# Doubling the charge of a trap

An electron escapes thermally from a donor, leaving charge $Q$ behind. An electric field $F$ lowers the Coulomb barrier by at most $\Delta U\propto\sqrt{QF}$, and the emission rate rises from $e(0)$ to $e(F)$. The dashed law sends every electron out along the most favourable direction. Hartke's model averages over straight escape paths in all directions and assumes that the uphill half keeps its zero-field rate.

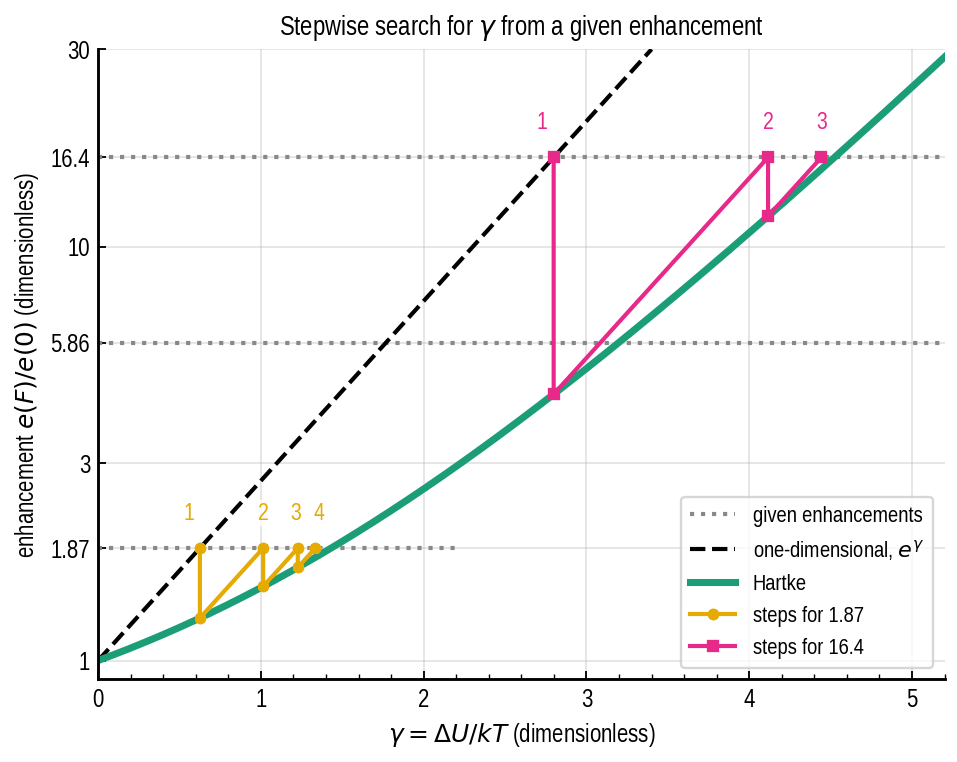

A centre with $Q=+q$ shows the enhancement marked by the middle dotted line. A second centre is left with $Q=+2q$, at the same field, temperature and permittivity.

1. What enhancement does Hartke's model predict for the second centre, relative to its own zero-field rate?
2. Repeat the prediction with the dashed law, starting from the same observed enhancement. Which law predicts the larger increase, and why?

## Solution

**1.** The middle dotted line meets the green curve at $\gamma\approx3.2$. Doubling $Q$ multiplies $\gamma$ by $\sqrt2$:

$$\gamma'\approx1.41\times3.2\approx4.5 .$$

There the green curve reaches the top dotted line, just to the right of the last magenta square. The enhancement is about 16.

**2.** The same starting line meets the dashed law at $\gamma\approx1.8$, so $\gamma'\approx2.5$, where the dashed line stands at about 12. The lower-lying curve predicts the larger increase.

Two things compete. To explain the same enhancement, Hartke's model needs a larger $\gamma$, so the factor $\sqrt2$ carries it further: by 1.3 instead of 0.7. Against this, the green curve is less steep, but not by much here. The slanted magenta steps are parallel to the dashed line, and the green curve beside the last one is only slightly shallower. Its mean logarithmic slope over the move is

$$\frac{\ln(16.4/5.86)}{1.3}\approx0.8,$$

compared with 1 for the dashed line. The longer move wins.

The steepening has a physical cause: as $\gamma$ grows, paths near the most favourable direction carry a larger share of the emission, and the average responds more like the one-dimensional law.